## Problem

During a TiCl₄ dose, molecules enter a shallow-trench-isolation gap of width $w$ = 20 nm and depth $H$ = 200 nm. The gap is treated as infinitely long, with flat, parallel side walls.

(a) Find the direct flux on a side wall at depth $z$.
(b) Find the kernel for diffuse exchange between the opposite walls, and its integral over all depth differences.

Derive both results by two independent methods, and state what each method assumes.

**Conventions.** $J_0$ is the number of molecules that enter through the opening per unit area and time, uniform over the opening. Depth $z$ is measured downward from the opening. A surface that emits by the cosine law sends the fraction $\cos\theta\,d\Omega/\pi$ of its molecules into the solid angle $d\Omega$ at angle $\theta$ from its normal. Both the opening and the walls emit in this way. Molecules are points that fly in straight lines between surfaces.

If one wall emits the flux $J_e(z')$, the opposite wall receives

$$J_{\rm ex}(z)=\int K(z-z')\,J_e(z')\,dz' .$$

This defines the kernel $K(x)$, with $x=z-z'$ and the dimension of an inverse length.

## Answer

$$J_{\rm dir}(z)=\frac{J_0}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right],\qquad K(x)=\frac{w^2}{2\,(w^2+x^2)^{3/2}},\qquad \int_{-\infty}^{\infty}K\,dx=1 .$$

## First derivation: integration over emitting elements

**Step 1. Flux between two elements.** An element $dA_1$ emits the flux $J$. A receiving element $dA_2$ at distance $r$ subtends the solid angle $\cos\theta_2\,dA_2/r^2$. The flux received at $dA_2$ is therefore

$$dJ_2=J\,\frac{\cos\theta_1\cos\theta_2}{\pi r^2}\,dA_1 ,$$

where each angle is measured from the normal of its own element.

**Step 2. Direct flux.** Let $u$ run across the gap and $y$ along it. The receiving point is on the wall $u=0$, at $y=0$ and depth $z$. A source element lies in the opening at $(u,y)$. Then

$$r^2=u^2+y^2+z^2,\qquad \cos\theta_1=\frac{z}{r},\qquad \cos\theta_2=\frac{u}{r},$$

and

$$J_{\rm dir}(z)=J_0\int_0^w du\int_{-\infty}^{\infty}dy\,\frac{zu}{\pi\,(u^2+z^2+y^2)^2}.$$

The integral along the trench follows from

$$\int_{-\infty}^{\infty}\frac{dy}{(\rho^2+y^2)^2}=\frac{\pi}{2\rho^3},\qquad \rho>0 .$$

With $\rho^2=u^2+z^2$ this leaves

$$J_{\rm dir}(z)=\frac{J_0}{2}\int_0^w\frac{zu\,du}{(u^2+z^2)^{3/2}}
=\frac{J_0 z}{2}\left[-\frac{1}{\sqrt{u^2+z^2}}\right]_0^w
=\frac{J_0}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right].$$

The calculation holds for $z>0$. Its limit at the upper edge, $z\to0$, is $J_0/2$.

The relative direct flux $J_{\rm dir}/J_0$ is plotted on a logarithmic scale against the depth $z$, for the gap width $w$ = 20 nm. It falls from 1/2 at the upper edge to 0.146 at a depth of one gap width, and to 0.00248 at $z$ = 200 nm.

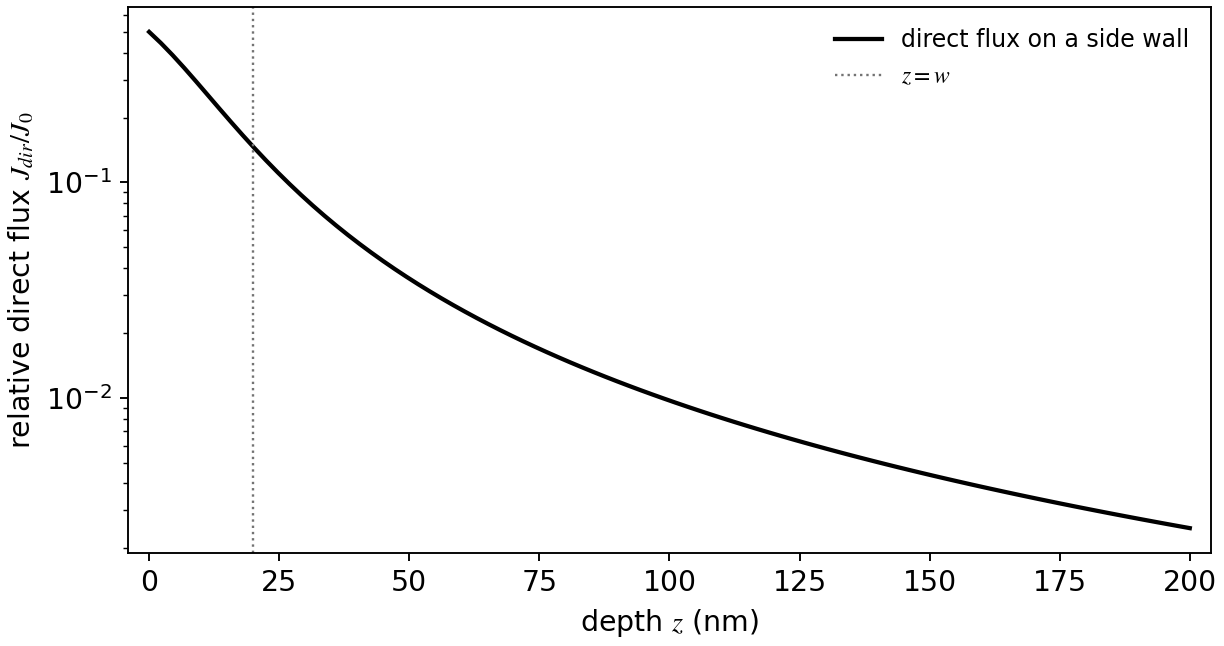

**Step 3. Exchange kernel.** The emitting element now lies on the wall $u=w$, at depth $z'$. Both normals point across the gap, so both cosines equal $w/r$, with $r^2=w^2+x^2+y^2$. Integration along the trench gives

$$K(x)=\int_{-\infty}^{\infty}\frac{w^2\,dy}{\pi\,(w^2+x^2+y^2)^2}=\frac{w^2}{2\,(w^2+x^2)^{3/2}} .$$

**Step 4. Normalisation.** The derivative of $x/\sqrt{x^2+w^2}$ is $w^2/(x^2+w^2)^{3/2}$. Hence

$$\int_{-\infty}^{\infty}K\,dx=\frac12\left[\frac{x}{\sqrt{x^2+w^2}}\right]_{-\infty}^{\infty}=1 .$$

## Second derivation: reciprocity and closure

This method replaces the integrals over elements by a count of molecules in a triangle.

**Step 1. Exchange in a triangular channel.** Consider an infinitely long channel whose cross-section is a triangle with sides $a$, $b$ and $c$. Fill it with a uniform, collisionless gas whose velocity distribution is isotropic. The same flux $J$ then leaves every side into the channel, with the cosine distribution.

Let $J S_{ij}$ be the number of molecules per unit time and channel length that travel from side $i$ directly to side $j$. Reversal of all velocities leaves the distribution unchanged, so $S_{ij}=S_{ji}$. A flat side sends no molecule directly to itself, and every molecule that leaves one side arrives at another. Paths exactly parallel to the channel axis have zero weight. Counting the molecules that leave each side gives

$$S_{ab}+S_{ac}=a,\qquad S_{ab}+S_{bc}=b,\qquad S_{ac}+S_{bc}=c .$$

Adding the first two equations and subtracting the third gives

$$S_{ab}=\frac{a+b-c}{2}.$$

The $S_{ij}$ depend on geometry and the cosine law alone. They therefore also apply when the sides emit different fluxes, because the molecules do not influence one another.

**Step 2. Direct flux.** Choose as sides the opening, of length $w$, the wall from the edge down to depth $z$, and the diagonal $\sqrt{w^2+z^2}$ that joins their free ends. The diagonal is an imaginary surface. The triangle is convex, so every straight path from the opening to this part of the wall stays inside it. The wall down to depth $z$ thus receives, per unit time and trench length,

$$N(z)=\frac{J_0}{2}\left(w+z-\sqrt{w^2+z^2}\right).$$

The flux at depth $z$ is the derivative of this number:

$$J_{\rm dir}(z)=\frac{dN}{dz}=\frac{J_0}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right]\equiv J_0\,D(z).$$

**Step 3. Escape from a wall strip.** Draw an imaginary plane across the gap at a vertical distance $s$ from a wall strip of height $dz$. If the plane emitted the flux $J$, the strip would receive $J D(s)\,dz$ per unit time and length. By reciprocity, a strip that emits the flux $J$ sends the same number through the plane. Since the strip emits $J\,dz$ in total, the fraction of its molecules that crosses the plane is $D(s)$.

**Step 4. Exchange kernel.** Extend both walls without limit. A molecule that leaves the strip moves steadily across the gap until it reaches the opposite wall. It crosses the plane inside the gap exactly when it lands beyond the plane. So $D(s)$ is also the fraction that lands more than $s$ away in depth, on the chosen side of the strip:

$$\int_s^\infty K(x)\,dx=D(s).$$

Differentiation gives, for $x>0$,

$$K(x)=-\frac{dD}{ds}\bigg|_{s=x}=\frac12\,\frac{d}{dx}\frac{x}{\sqrt{x^2+w^2}}=\frac{w^2}{2\,(w^2+x^2)^{3/2}} .$$

Reflection in the horizontal plane through the strip gives $K(-x)=K(x)$. The two directions together contain the fraction $2D(0)=1$, which is the normalisation.

## Values for the gap

Take TiCl₄ vapour at rest above the gap, at 10 Pa and 573 K, with a Maxwellian velocity distribution. Its molecular mass is $m$ = 189.68 amu. The flux into the opening is

$$J_0=\frac{p}{\sqrt{2\pi m k_{\rm B}T}},$$

which equals 7.99 × 10¹⁸ cm⁻² s⁻¹.

| Depth $z$ (nm) | $J_{\rm dir}/J_0$ | $J_{\rm dir}$ (cm⁻² s⁻¹) |
|---|---|---|
| 20 | 0.146 | 1.17 × 10¹⁸ |
| 100 | 0.00971 | 7.76 × 10¹⁶ |
| 200 | 0.00248 | 1.98 × 10¹⁶ |

The last row refers to the wall at its lower end. The two walls together intercept $2N(H)$ of the $J_0w$ molecules that enter per unit time and length. The fraction that reaches the floor without touching a wall is therefore

$$f=\frac{\sqrt{w^2+H^2}-H}{w},$$

which equals 0.0499.

The kernel has its maximum $K(0)=1/(2w)$, equal to 0.0250 nm⁻¹. On unlimited walls, the fraction of emitted molecules that lands within one gap width of the starting depth, above or below, is $1-2D(w)=1/\sqrt2$, or 0.707.

**Check of both results together.** Let the trench be infinitely deep, and let every arriving molecule be re-emitted diffusely. By symmetry both walls receive the same steady flux $J(z)$, which obeys

$$J(z)=J_0D(z)+\int_0^\infty K(z-z')\,J(z')\,dz' .$$

For constant $J$ the integral equals $J\,[1-D(z)]$. Thus $J=J_0$ satisfies the equation, as it must for a non-reacting gas in equilibrium with the gas above the trench.

## What each route assumes

**Both routes** assume straight flight, cosine emission, flat parallel walls and no variation along the trench. The kernel integrates to 1 over unlimited walls. In a gap of finite depth, the depth integral stops at the opening and at the floor, and the floor needs its own exchange terms.

Straight flight can be checked for the stated vapour. With an assumed hard-sphere collision diameter $d$ = 0.6 nm, the mean free path is

$$\lambda=\frac{k_{\rm B}T}{\sqrt2\,\pi d^2p},$$

which equals 495 µm. The probability of a gas collision on a path of length $H$ is $1-e^{-H/\lambda}$, or 4.0 × 10⁻⁴. The model sets it to zero.

**The first route** assumes the cosine law at each emitting element and adds the contributions. It does not need reciprocity or closure. Uniformity of the source across the opening enters when $J_0$ is taken outside the integral over $u$. For a source $J_0(u)$, the same derivation holds with that factor left inside.

**The second route** assumes reciprocity, which it obtains from velocity reversal in an isotropic gas, and closure, which requires that every molecule leaving a side reaches another. It counts the molecules from the whole opening at once, so it needs a uniform $J_0$ from the start. Its kernel does not require uniform wall emission, because Steps 3 and 4 follow the molecules of a single strip.